# Wilson–Fisher fixed point and critical exponents to first order in $\epsilon$

## Model and conventions

A real field $\boldsymbol\phi(\mathbf x)$ with $n\ge1$ components fills a volume $V$ in $d=4-\epsilon$ dimensions. Its expansion $\boldsymbol\phi=V^{-1/2}\sum_{\mathbf k}\boldsymbol\phi_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$ is restricted to wave vectors $|\mathbf k|<\Lambda$. A configuration has the weight $e^{-\mathcal H}$, where the energy in units of $k_BT$ is

$$\mathcal H=\int d^dx\left[\tfrac12(\nabla\boldsymbol\phi)^2+U-\mathbf h\cdot\boldsymbol\phi\right],\qquad U=\tfrac12r\phi^2+u\phi^4.\tag{1}$$

Here $\phi^2=\sum_i\phi_i^2$, $\phi^4=(\phi^2)^2$, $u>0$, and $\mathbf h$ is a uniform field of magnitude $h$. The coefficient of the gradient term is held at $1/2$, which fixes the normalisation of $\boldsymbol\phi$. The partition function $Z$ is the integral of $e^{-\mathcal H}$ over all configurations, and $f=-V^{-1}\ln Z$ is the reduced free energy density.

For a function of $k=|\mathbf k|$, the sum over wave vectors becomes $VK_d\int k^{d-1}dk$, where $K_d$ is the area of the unit sphere divided by $(2\pi)^d$:

$$K_d=\frac{2}{(4\pi)^{d/2}\,\Gamma(d/2)},\qquad K_4=\frac1{8\pi^2}.\tag{2}$$

Two dimensionless couplings and one abbreviation are used throughout:

$$\rho=\frac r{\Lambda^2},\qquad g=K_d\Lambda^{-\epsilon}u,\qquad a=\frac{n+2}{n+8}.\tag{3}$$

A renormalisation step integrates out the modes with $\Lambda e^{-\ell}<k<\Lambda$ and then divides all lengths by $e^\ell$, which restores the cutoff. A deviation from a fixed point that varies as $e^{y\ell}$ has the eigenvalue $y$. It is called relevant if $y>0$ and irrelevant if $y<0$.

Let $t=(T-T_c)/T_c$, with $T_c$ the critical temperature. The order parameter is $m=-\partial f/\partial h$ and the susceptibility is $\chi=\partial m/\partial h$. With the correlation length $\xi$, the singular part $C_s$ of the specific heat and the correlation function $G(k)=\langle|\boldsymbol\phi_{\mathbf k}|^2\rangle$, the exponents are defined by

$$\begin{aligned}&\xi\propto t^{-\nu},\quad\chi\propto t^{-\gamma},\quad C_s\propto t^{-\alpha}&&(t\to0^+,\ h=0),\\&m\propto(-t)^\beta&&(t\to0^-,\ h=0^+),\\&m\propto h^{1/\delta}&&(t=0,\ h\to0^+),\\&G\propto k^{-2+\eta}&&(t=h=0,\ k\to0).\end{aligned}\tag{4}$$

## Premises

**P1.** The number $n$ is fixed, $\epsilon$ is small and positive, and $\rho$ and $g$ are counted as quantities of order $\epsilon$. Expansions are formal power series in these quantities. A non-integer $d$ enters through (2) and through the powers of lengths and wave vectors.

**P2.** The parameters $r$ and $u$ are analytic in $T$. A change of temperature carries the point $(\rho,g)$ at a nonzero rate across the critical line, which is constructed in step 7.

**P3.** The field-independent terms produced by a renormalisation step belong to the regular part of $f$. The singular part $f_s$ and the length $\xi$ depend smoothly on $g$ near its nonzero fixed-point value, and the amplitudes of the power laws (4) are finite and nonzero there.

## Statement

**Flow.** Under P1 the couplings obey

$$\begin{aligned}\frac{d\rho}{d\ell}&=2\rho+\frac{4(n+2)g}{1+\rho}+O(g^2),\\\frac{dg}{d\ell}&=\epsilon g-\frac{4(n+8)g^2}{(1+\rho)^2}+O(g^3).\end{aligned}\tag{5}$$

**Fixed point.** Besides the Gaussian fixed point $\rho=g=0$, the flow has the Wilson–Fisher fixed point

$$K_4\Lambda^{-\epsilon}u^*=\frac{\epsilon}{4(n+8)}+O(\epsilon^2),\qquad\frac{r^*}{\Lambda^2}=-\frac{(n+2)\epsilon}{2(n+8)}+O(\epsilon^2).\tag{6}$$

**Eigenvalues.** At this point the thermal, quartic and magnetic eigenvalues are, up to terms of order $\epsilon^2$,

$$y_t=2-\frac{n+2}{n+8}\,\epsilon,\qquad y_u=-\epsilon,\qquad y_h=3-\frac\epsilon2.\tag{7}$$

**Exponents.** Under P1 to P3, again up to terms of order $\epsilon^2$,

$$\begin{aligned}\nu&=\frac12+\frac{(n+2)\epsilon}{4(n+8)},&\gamma&=1+\frac{(n+2)\epsilon}{2(n+8)},\\\alpha&=\frac{(4-n)\epsilon}{2(n+8)},&\beta&=\frac12-\frac{3\epsilon}{2(n+8)},\\\delta&=3+\epsilon,&\eta&=0.\end{aligned}\tag{8}$$

These exponents depend on $n$ and $d$, and not on the cutoff or on the initial value of $u$.

## Proof

### 1. Integration over a thin shell

Write the field as $\boldsymbol\phi+\boldsymbol\sigma$, where $\boldsymbol\sigma$ contains the modes in the shell $\Lambda e^{-d\ell}<k<\Lambda$ and $\boldsymbol\phi$ now denotes the remaining slow modes. The new energy of the slow modes is defined by

$$e^{-\mathcal H'[\boldsymbol\phi]}=\int\mathcal D\boldsymbol\sigma\;e^{-\mathcal H[\boldsymbol\phi+\boldsymbol\sigma]},$$

so that $Z$ is unchanged. To first order in $d\ell$ the shell contains $VK_d\Lambda^d\,d\ell$ wave vectors.

The new potential is the value of $\mathcal H'/V$ for a uniform slow field at $h=0$. Take $\boldsymbol\phi$ uniform, therefore, and expand $\mathcal H$ in powers of $\boldsymbol\sigma$. The linear term vanishes, because $\boldsymbol\sigma$ has no component at $\mathbf k=0$. The quadratic term is

$$\tfrac12\sum_{\mathbf k}\sum_{i,j}\sigma_{i,-\mathbf k}\left(k^2\delta_{ij}+M_{ij}\right)\sigma_{j,\mathbf k},$$

where $M$ is the matrix of second derivatives of $U$. Since $\partial U/\partial\phi_i=(r+4u\phi^2)\phi_i$,

$$M_{ij}=(r+4u\phi^2)\,\delta_{ij}+8u\,\phi_i\phi_j.\tag{9}$$

The direction along $\boldsymbol\phi$ is an eigenvector of $M$ with eigenvalue $r+12u\phi^2$. The $n-1$ directions perpendicular to it have the eigenvalue $r+4u\phi^2$.

By Wick's theorem, the terms cubic and quartic in $\boldsymbol\sigma$ contribute to $\mathcal H'$ through connected diagrams. As there is no linear term, each such diagram has at least two loops. Every loop has an independent wave vector confined to the shell and brings a factor $d\ell$, so these diagrams drop out of the derivative with respect to $\ell$.

The remaining integral is Gaussian. Because $\boldsymbol\sigma_{-\mathbf k}=\boldsymbol\sigma_{\mathbf k}^*$, each component has as many real integration variables as the shell has wave vectors. The integral is then a constant times $\prod_{\mathbf k}\det(k^2+M)^{-1/2}$. Taking minus its logarithm, setting $k=\Lambda$ and dividing by $V$ gives the change of the potential,

$$dU=\tfrac12K_d\Lambda^d\,d\ell\left[\ln\left(1+\frac{12u\phi^2}A\right)+(n-1)\ln\left(1+\frac{4u\phi^2}A\right)\right],\tag{10}$$

where $A=\Lambda^2+r$ is positive by P1. A term independent of $\boldsymbol\phi$ has been moved into the regular part of $f$, in accordance with P3.

### 2. Changes of $r$ and $u$

Expand (10) with $\ln(1+z)=z-z^2/2+z^3/3-\dots$. The first three powers of $u\phi^2/A$ carry the sums

$$\begin{aligned}12+4(n-1)&=4(n+2),\\12^2+4^2(n-1)&=16(n+8),\\12^3+4^3(n-1)&=64(n+26).\end{aligned}$$

With the prefactor $1/2$ and the coefficients of the logarithm,

$$dU=K_d\Lambda^d\,d\ell\left[\frac{2(n+2)u}A\phi^2-\frac{4(n+8)u^2}{A^2}\phi^4+\frac{32(n+26)u^3}{3A^3}\phi^6-\dots\right].\tag{11}$$

The coefficient of $\phi^2$ in $U$ is $r/2$ and that of $\phi^4$ is $u$. The shell therefore changes them by

$$dr=\frac{4(n+2)K_d\Lambda^du}{\Lambda^2+r}\,d\ell,\qquad du=-\frac{4(n+8)K_d\Lambda^du^2}{(\Lambda^2+r)^2}\,d\ell.\tag{12}$$

The field $\mathbf h$ couples to the mode $\mathbf k=0$, which lies outside the shell. The integration leaves it unchanged.

To find the change of the gradient term, let the slow field vary in space. At first order in $u$, the quartic part of $\mathcal H'$ is the average of $u\int d^dx\,|\boldsymbol\phi+\boldsymbol\sigma|^4$ over the Gaussian weight of the shell modes at $u=0$. In that weight $\langle\sigma_i(\mathbf x)\sigma_j(\mathbf x)\rangle=\delta_{ij}G_0$, with $G_0=K_d\Lambda^d\,d\ell/A$, and odd moments vanish. Hence

$$\left\langle\left(\phi^2+2\boldsymbol\phi\cdot\boldsymbol\sigma+\sigma^2\right)^2\right\rangle=\phi^4+(2n+4)G_0\,\phi^2+\text{const}.$$

This reproduces the first term of (11) and contains no derivative of $\boldsymbol\phi$. The coefficient of the gradient term is thus unchanged at order $g$, and its correction is $O(g^2)\,d\ell$.

### 3. Rescaling

The substitution $\mathbf x=e^\ell\mathbf x'$ returns the cutoff to $\Lambda$. It multiplies the volume element by $e^{d\ell}$ and the squared gradient by $e^{-2\ell}$. The gradient term keeps its coefficient $1/2$ if

$$\boldsymbol\phi(\mathbf x)=e^{-(d-2)\ell/2}\,\boldsymbol\phi'(\mathbf x').\tag{13}$$

A term with $j$ fields and $p$ powers of the wave vector is then multiplied by $e^{y_{jp}\ell}$, where

$$y_{jp}=d-\tfrac12j(d-2)-p.\tag{14}$$

For $h$, $r$ and $u$, which have $p=0$ and $j=1,2,4$, this gives $(d+2)/2$, $2$ and $4-d=\epsilon$. Adding the rescaling to the shell contributions (12),

$$\frac{dr}{d\ell}=2r+\frac{4(n+2)K_d\Lambda^du}{\Lambda^2+r},\qquad\frac{du}{d\ell}=\epsilon u-\frac{4(n+8)K_d\Lambda^du^2}{(\Lambda^2+r)^2}.$$

Divide the first equation by $\Lambda^2$ and multiply the second by $K_d\Lambda^{-\epsilon}$. Since $\Lambda^d=\Lambda^4\Lambda^{-\epsilon}$, the terms written out in (5) follow.

The correction to the gradient term changes the exponent in (13) by $O(g^2)$. This adds $O(g^2\rho)$ to $d\rho/d\ell$ and $O(g^3)$ to $dg/d\ell$, both within the remainders of (5). For the magnetic field it gives

$$\frac{dh}{d\ell}=\left[\frac{d+2}2+O(g^2)\right]h.\tag{15}$$

### 4. Terms generated by the flow

The shell integration also produces terms that (1) does not contain. At $d=4$ the exponent (14) is $4-j-p$. It is negative for $j\ge6$, for $j=4$ with $p>0$, and for $j=2$ with $p>2$, and it stays negative for small $\epsilon$. The initial values of these couplings decay, and their size at large $\ell$ is set by the power of $g$ that generates them.

Consider a term $v\phi^6$, with dimensionless coupling $w=K_d^2\Lambda^{2-2\epsilon}v$. Its rescaling exponent is $6-2d=-2+2\epsilon$, and its source is the third term of (11). To leading order,

$$\frac{dw}{d\ell}=-2w+\frac{32}3(n+26)g^3,$$

so $w$ relaxes to $\tfrac{16}3(n+26)g^3$. The term adds $30v\phi^4$ to the longitudinal eigenvalue of $M$ and $6v\phi^4$ to each transverse one. Inserted in (10), these add $3(n+4)w/(1+\rho)$ to $dg/d\ell$, a contribution of order $g^3$. Higher powers of $\phi$ in the potential start at higher powers of $g$.

Two further terms arise at order $g^2$ when the slow field is not uniform. The first is a wave-vector dependence of the four-field vertex. Closed on itself by one loop, it adds $O(g^2)$ to $d\rho/d\ell$. Joined to a second vertex, it adds $O(g^3)$ to $dg/d\ell$.

The second is a six-field vertex made of two quartic vertices joined by one eliminated mode. It vanishes unless the wave vectors of three of its legs add up to a vector in a shell already eliminated. To change $u$ in a later step, it must have four legs at zero wave vector and two at $\pm\mathbf q$, with $\mathbf q$ in the current shell. Three legs then add up to $0$ or $\pm\mathbf q$, neither of which lies in an earlier shell, so this contribution vanishes.

The generated terms thus fall within the remainders of (5), which completes the derivation of the flow equations.

### 5. Fixed points

Set both right-hand sides of (5) to zero, at first without the remainders. If $g=0$, the first equation gives $\rho=0$, the Gaussian fixed point. If $g\ne0$, the second equation can be divided by $g$ and gives

$$g^*=\frac{\epsilon\,(1+\rho^*)^2}{4(n+8)}.\tag{16}$$

Inserting this in the first equation leaves the linear condition $2\rho^*+a\epsilon(1+\rho^*)=0$. Therefore

$$\rho^*=-\frac{a\epsilon}{2+a\epsilon},\qquad g^*=\frac{\epsilon}{(n+8)(2+a\epsilon)^2}.$$

The remainder of the first equation is of order $\epsilon^2$, and so is that of the second after division by $g$. They shift $\rho^*$ and $g^*$ at order $\epsilon^2$, so the terms that (5) determines are

$$\rho^*=-\frac{a\epsilon}2,\qquad g^*=\frac{\epsilon}{4(n+8)}.\tag{17}$$

Both are of order $\epsilon$, in agreement with the counting of P1, and $g^*$ is positive for $\epsilon>0$, as (1) requires. With (3) and $K_d=K_4+O(\epsilon)$, equation (17) is the result (6).

### 6. Linearised flow

Small deviations from a fixed point evolve with the matrix $J$ of partial derivatives of (5) with respect to $\rho$ and $g$:

$$J=\begin{pmatrix}2-\dfrac{4(n+2)g}{(1+\rho)^2}&\dfrac{4(n+2)}{1+\rho}\\[2ex]\dfrac{8(n+8)g^2}{(1+\rho)^3}&\epsilon-\dfrac{8(n+8)g}{(1+\rho)^2}\end{pmatrix}.$$

At the Gaussian fixed point $J$ is triangular, with eigenvalues $2$ and $\epsilon$. Both are relevant for $d<4$, so a small positive $g$ grows away from that point.

At the Wilson–Fisher fixed point, (16) turns the diagonal elements into $J_{11}=2-a\epsilon$ and $J_{22}=\epsilon-2\epsilon=-\epsilon$. The product of the other two elements is

$$J_{12}J_{21}=\frac{4(n+2)}{1+\rho^*}\cdot\frac{\epsilon^2(1+\rho^*)}{2(n+8)}=2a\epsilon^2.$$

The eigenvalues $y$ therefore satisfy

$$(y-2+a\epsilon)(y+\epsilon)=2a\epsilon^2.\tag{18}$$

The two roots of the left side differ by $2+O(\epsilon)$, so the right side displaces each of them by $O(\epsilon^2)$. The remainders of (5) change the diagonal elements by $O(\epsilon^2)$ and the product $J_{12}J_{21}$ by $O(\epsilon^3)$. To first order, then, $y_t=2-a\epsilon$ and $y_u=-\epsilon$. Equation (15) gives $y_h=(d+2)/2=3-\epsilon/2$, and (7) is proved.

### 7. The critical line and the approach to the fixed point

At $h=0$ the fixed point has one relevant and one irrelevant direction. The points that flow into it form a curve $\rho=\rho_c(g)$, the critical line. The flow is tangent to this curve, which means $d\rho/d\ell=\rho_c'(g)\,dg/d\ell$. By P1 the right side is of second order, so the first-order terms of $d\rho/d\ell$ must cancel:

$$\rho_c(g)=-2(n+2)g.\tag{19}$$

This line passes through the point (17). Define $\tau=\rho-\rho_c(g)$, the distance from the critical line at given $g$. Its rate of change is $d\rho/d\ell-\rho_c'\,dg/d\ell$, which vanishes at $\tau=0$. The term linear in $\tau$ has the coefficient $J_{11}-\rho_c'J_{21}$, in which $J_{21}$ is of order $g^2$. To leading order the flow near the line is

$$\frac{dg}{d\ell}=\epsilon g\left(1-\frac g{g^*}\right),\qquad\frac{d\tau}{d\ell}=\left[2-4(n+2)g\right]\tau,$$

with $g^*$ from (17). The first equation is linear in $1/g$, since $d(1/g)/d\ell=-\epsilon\,(1/g-1/g^*)$. For an initial value $g_0>0$ its solution is

$$g(\ell)=\frac{g_0e^{\epsilon\ell}}{D(\ell)},\qquad D(\ell)=1+\frac{g_0}{g^*}\left(e^{\epsilon\ell}-1\right).\tag{20}$$

This can be written $g=(g^*/\epsilon)\,d\ln D/d\ell$. Because $4(n+2)g^*/\epsilon=a$, the second equation integrates to

$$\tau(\ell)=\tau_0\,e^{2\ell}D(\ell)^{-a}.\tag{21}$$

As $\ell\to\infty$, equations (20) and (21) become

$$\frac{g(\ell)}{g^*}\simeq1+\left(1-\frac{g^*}{g_0}\right)e^{-\epsilon\ell},\qquad\tau(\ell)\simeq\tau_0\left(\frac{g^*}{g_0}\right)^ae^{(2-a\epsilon)\ell}.\tag{22}$$

Every positive $g_0$ admitted by P1 is thus carried to $g^*$ along the critical line. The initial coupling, and with it the cutoff, appears in the prefactors of (22), while the rates are the eigenvalues $y_u$ and $y_t$. By P2, $\tau_0$ is proportional to $t$ near $T_c$; the side $\tau_0>0$ is taken to be $T>T_c$.

How quickly does the quartic coupling forget its initial value? The plot shows $g/g^*$ from (20) against $\epsilon\ell$ for four initial values between $g_0=g^*/8$ and $g_0=3g^*$; in these variables the curves do not depend on $n$ or $\epsilon$. Whether they start above or below the Wilson–Fisher value, they approach it within a few units of $\epsilon\ell$, and the remaining deviation decays as $e^{-\epsilon\ell}$, in agreement with (22).

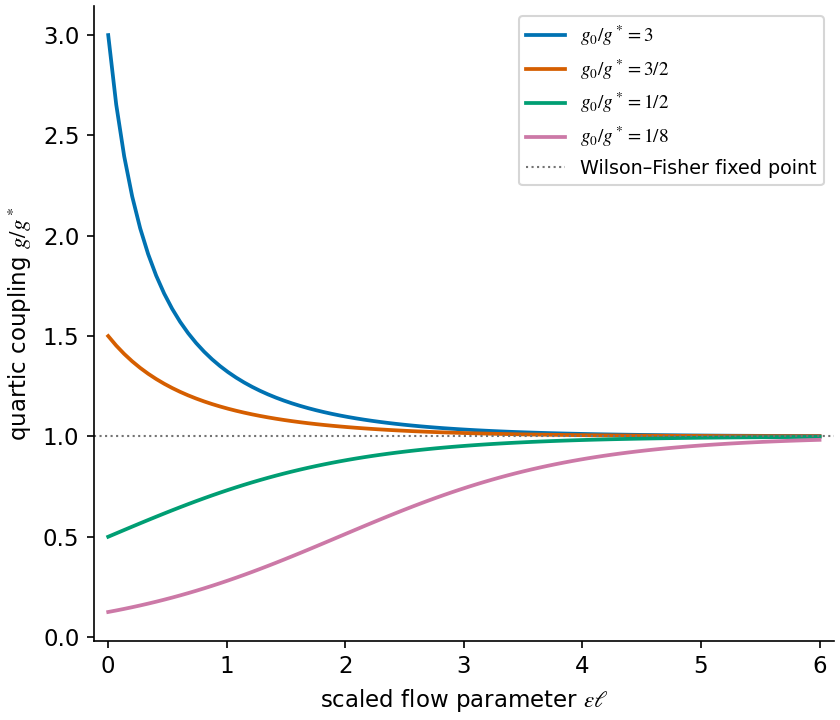

### 8. From eigenvalues to exponents

A step preserves $Z$ and divides the volume by $e^{d\ell}$ and the correlation length by $e^\ell$. By P3 the coupling $g$ may be set to $g^*$ in the leading singular behaviour. With constant factors absorbed in $t$ and $h$,

$$f_s(t,h)=e^{-d\ell}f_s\left(te^{y_t\ell},he^{y_h\ell}\right),\qquad\xi(t,h)=e^\ell\,\xi\left(te^{y_t\ell},he^{y_h\ell}\right).\tag{23}$$

Stop the flow when $|t|e^{y_t\ell}$ reaches a fixed small value, so that $e^\ell\propto|t|^{-1/y_t}$. The second relation gives $\xi\propto t^{-1/y_t}$ at $h=0$. The correlation length thus diverges on the line (19), which justifies its name. The first relation becomes

$$f_s=|t|^{d/y_t}\,\Phi_\pm\left(h\,|t|^{-y_h/y_t}\right),$$

with one function $\Phi_\pm$ for each sign of $t$. Two derivatives with respect to $t$ at $h=0$ give $C_s\propto t^{d/y_t-2}$. One derivative with respect to $h$ gives $m\propto|t|^{(d-y_h)/y_t}$ below $T_c$, and two give $\chi\propto t^{(d-2y_h)/y_t}$ above it.

At $t=0$, stop the flow instead when $he^{y_h\ell}$ reaches a fixed value. Then $f_s\propto h^{d/y_h}$ and $m\propto h^{(d-y_h)/y_h}$. Comparison with (4) yields

$$\nu=\frac1{y_t},\quad\alpha=2-\frac d{y_t},\quad\beta=\frac{d-y_h}{y_t},\quad\gamma=\frac{2y_h-d}{y_t},\quad\delta=\frac{y_h}{d-y_h}.\tag{24}$$

For $\eta$, use $\boldsymbol\phi_{\mathbf k}=V^{-1/2}\int d^dx\,\boldsymbol\phi\,e^{-i\mathbf k\cdot\mathbf x}$. The normalisation, the volume element and (13) supply the factors $e^{-d\ell/2}$, $e^{d\ell}$ and $e^{-(d-2)\ell/2}$, whose product is $e^\ell$. At the fixed point this means $G(k)=e^{2\ell}G(ke^\ell)$. Choosing $e^\ell\propto1/k$ gives $G\propto k^{-2}$. The correction to the exponent in (13) is of order $g^{*2}$, so $\eta=O(\epsilon^2)$.

### 9. Expansion in $\epsilon$

From (7), $d-y_h=1-\epsilon/2$ and $2y_h-d=2$. Insert these in (24) and drop terms of order $\epsilon^2$:

$$\begin{aligned}\nu&=\frac1{2-a\epsilon}=\frac12+\frac{a\epsilon}4,\\\gamma&=2\nu=1+\frac{a\epsilon}2,\\\alpha&=2-(4-\epsilon)\left(\frac12+\frac{a\epsilon}4\right)=\frac{(1-2a)\epsilon}2,\\\beta&=\left(1-\frac\epsilon2\right)\left(\frac12+\frac{a\epsilon}4\right)=\frac12-\frac{(1-a)\epsilon}4,\\\delta&=\frac{3-\epsilon/2}{1-\epsilon/2}=3+\epsilon.\end{aligned}$$

Since $1-2a=(4-n)/(n+8)$ and $1-a=6/(n+8)$, these are the exponents (8), and the proof is complete.

## Consequences

Equations (24) imply $\alpha+2\beta+\gamma=2$ and $\gamma=\beta(\delta-1)$, and the expressions (8) satisfy both to first order. At this order $\alpha$ is positive for $n<4$, where $C_s$ diverges at $T_c$, and negative for $n>4$, where it tends to zero.

By (22), the deviation $g-g^*$ that remains when the flow is stopped is proportional to $e^{-\epsilon\ell}\propto|t|^{\epsilon/y_t}$. Since the dependence on $g$ is smooth (P3), the power laws in $t$ acquire relative corrections proportional to $|t|^\theta$, with $\theta=\epsilon/2+O(\epsilon^2)$. Their coefficient vanishes for $g_0=g^*$.

## Numerical illustration: a three-component model of nickel

Represent ferromagnetic nickel by the model (1), with the magnetisation as a field of $n=$ 3 components in $d=$ 3 dimensions. Its Curie temperature is taken as $T_c=$ 627.5 K (compiled value, Pajda 2001). Two further premises define the illustration: the first-order expressions (7), (8) and (17) are evaluated as they stand at $\epsilon=1$, and the leading power laws (4) are taken to hold within 10 K of $T_c$. The results are those of this model.

The fixed point lies at $g^*=$ 0.0227 and $\rho^*=$ −0.227, and the thermal eigenvalue is $y_t=$ 1.55. The exponents are:

| Exponent | First-order form for $n=3$ | Value at $\epsilon=1$ |
|---|---|---|
| $\nu$ | $1/2+5\epsilon/44$ | 0.614 |
| $\gamma$ | $1+5\epsilon/22$ | 1.23 |
| $\alpha$ | $\epsilon/22$ | 0.0455 |
| $\beta$ | $1/2-3\epsilon/22$ | 0.364 |
| $\delta$ | $3+\epsilon$ | 4 |

Compare two temperatures that lie 10 K and 1 K above $T_c$, for which $t_1=$ 0.0159 and $t_2=$ 0.00159. With an assumed amplitude $\xi_0=$ 0.2 nm, the law $\xi=\xi_0t^{-\nu}$ gives correlation lengths of 2.54 nm and 10.4 nm.

Ratios between the two temperatures are independent of the amplitudes. On going from $t_1$ to $t_2$, the correlation length grows by the factor $(t_1/t_2)^\nu=$ 4.11 and the susceptibility by $(t_1/t_2)^\gamma=$ 16.9. Between the points at the same two distances below $T_c$, the spontaneous magnetisation is multiplied by $(t_2/t_1)^\beta=$ 0.433.

The zeroth-order exponents $\nu=1/2$, $\gamma=1$ and $\beta=1/2$ give 3.16, 10 and 0.316 for the same three factors. The first-order terms therefore make the correlation length and the susceptibility of the model grow faster on approaching $T_c$, and they leave a larger fraction of the magnetisation at the point nearer to $T_c$.